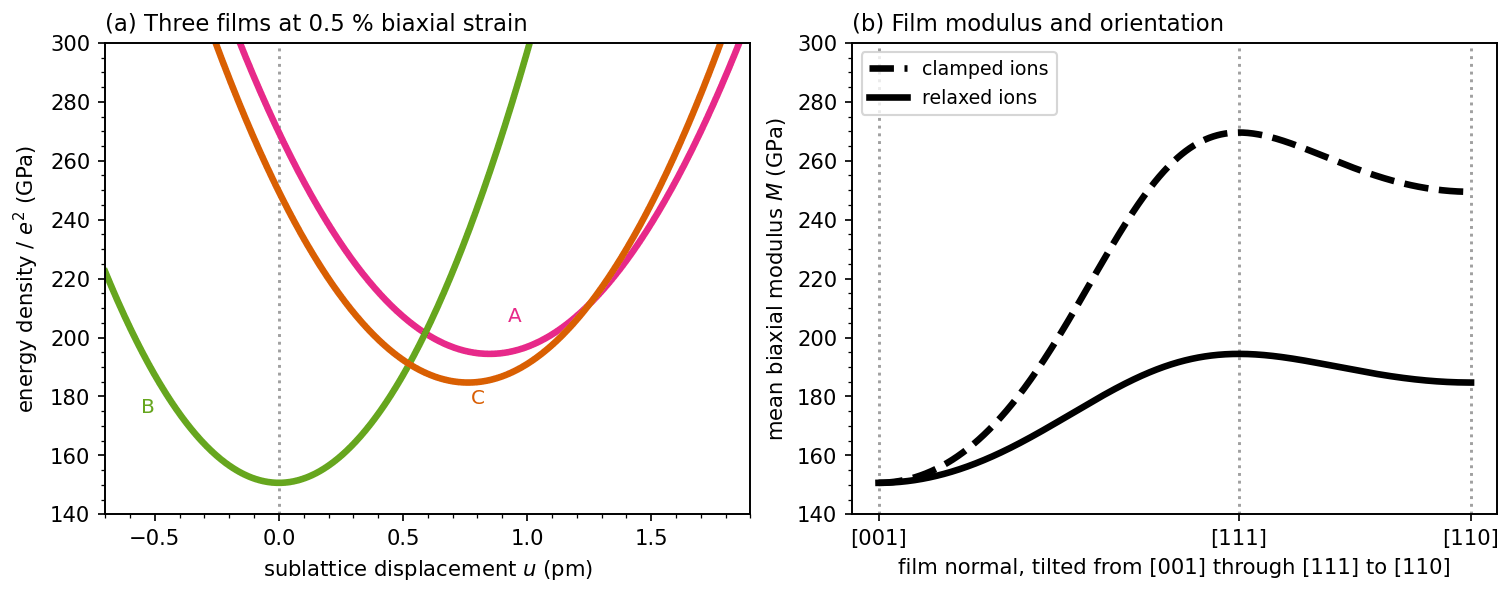

Silicon has two atoms in its primitive cell, so a strain that fixes the shape of the cell does not yet fix the positions of the atoms. One sublattice can still shift against the other by a displacement $u$, over and above what the strain prescribes. This extra freedom is called **internal strain**. Panel (a) shows what it does in three silicon films, each stretched equally in both in-plane directions by $e = 0.5\,\%$. The energies are harmonic ones for a static lattice, with constants from the Stillinger–Weber potential, an empirical model of silicon. At every $u$ the film is free to adjust its out-of-plane strain.

Begin with curve B. Its minimum lies on the dotted line $u = 0$: stretching this film exerts no force on the sublattices. The energy density at the minimum is $Me^2$, where $M$ is the biaxial modulus, the in-plane stress per unit strain, averaged over the two in-plane directions. Since the vertical axis is already divided by $e^2$, the height of the minimum is the modulus itself.

Curve A adds a force. It crosses the dotted line with a slope, and the sublattices move until the slope is gone. The curve now supplies two moduli. Its height on the dotted line belongs to *clamped ions*, which follow the strain exactly; its minimum belongs to *relaxed ions*, which is what a static load measures. The drop between them is about 75 GPa, though the displacement is less than 1 pm in a crystal with bonds 235 pm long. A smaller strain would not make the drop negligible. Halve $e$, and the displacement halves while the energy gained falls to a quarter; division by $e^2$ restores the same 75 GPa. Internal strain is therefore part of the linear elastic constants, not a correction to them at large strain.

The widths of the curves carry a second sign of the coupling. Measure the horizontal distance from A's minimum to the dotted line, then go equally far to the right from B's minimum. B climbs by about 105 GPa, A by only 75. In both films $u$ points along the film normal, and the bare stiffness against it is the same. But in A, strain and displacement act on each other: as $u$ changes, the out-of-plane strain readjusts and takes up part of the cost. In B this strain does not couple to $u$, and the full stiffness remains.

What distinguishes the films is only their orientation, and panel (b) shows how. Each parabola is reduced to two points there, its height at $u = 0$ on the dashed curve and its minimum on the solid one. B must sit where the two curves meet, at [001]. The pair of heights from A fits the normal at which the gap is widest; the pair from C can be placed in the same way.

Symmetry explains the meeting point. Through each atom of unstrained silicon run three twofold axes, parallel to the cube axes. Stretching a (001) film changes lengths along the cube axes only, so all three half-turns survive. A force on the sublattices would have to remain unchanged under each of them, and no vector except zero does. Tilt the normal away from [001], and the same biaxial load contains shear when referred to the cube axes. A shear in the $yz$ plane, for instance, preserves only the half-turn about $x$, and a force along $x$ becomes allowed.

This also accounts for the way the curves part in panel (b). Near [001] the shear grows in proportion to the tilt, and so does the force. The energy gained by relaxing goes as the square of the force, so the gap opens quadratically: the dashed and solid curves leave their common point together and separate only gradually. A slightly miscut (001) film is still described well by clamped ions.

At [111] the clamped modulus is too high by $75/195 \approx 38\,\%$. That size belongs to the model, which is too soft in shear; an estimate based on measured elastic constants gives roughly 16 % for real silicon. The zero at [001] follows from the symmetry of the atomic sites and holds for any description of the bonding that respects it.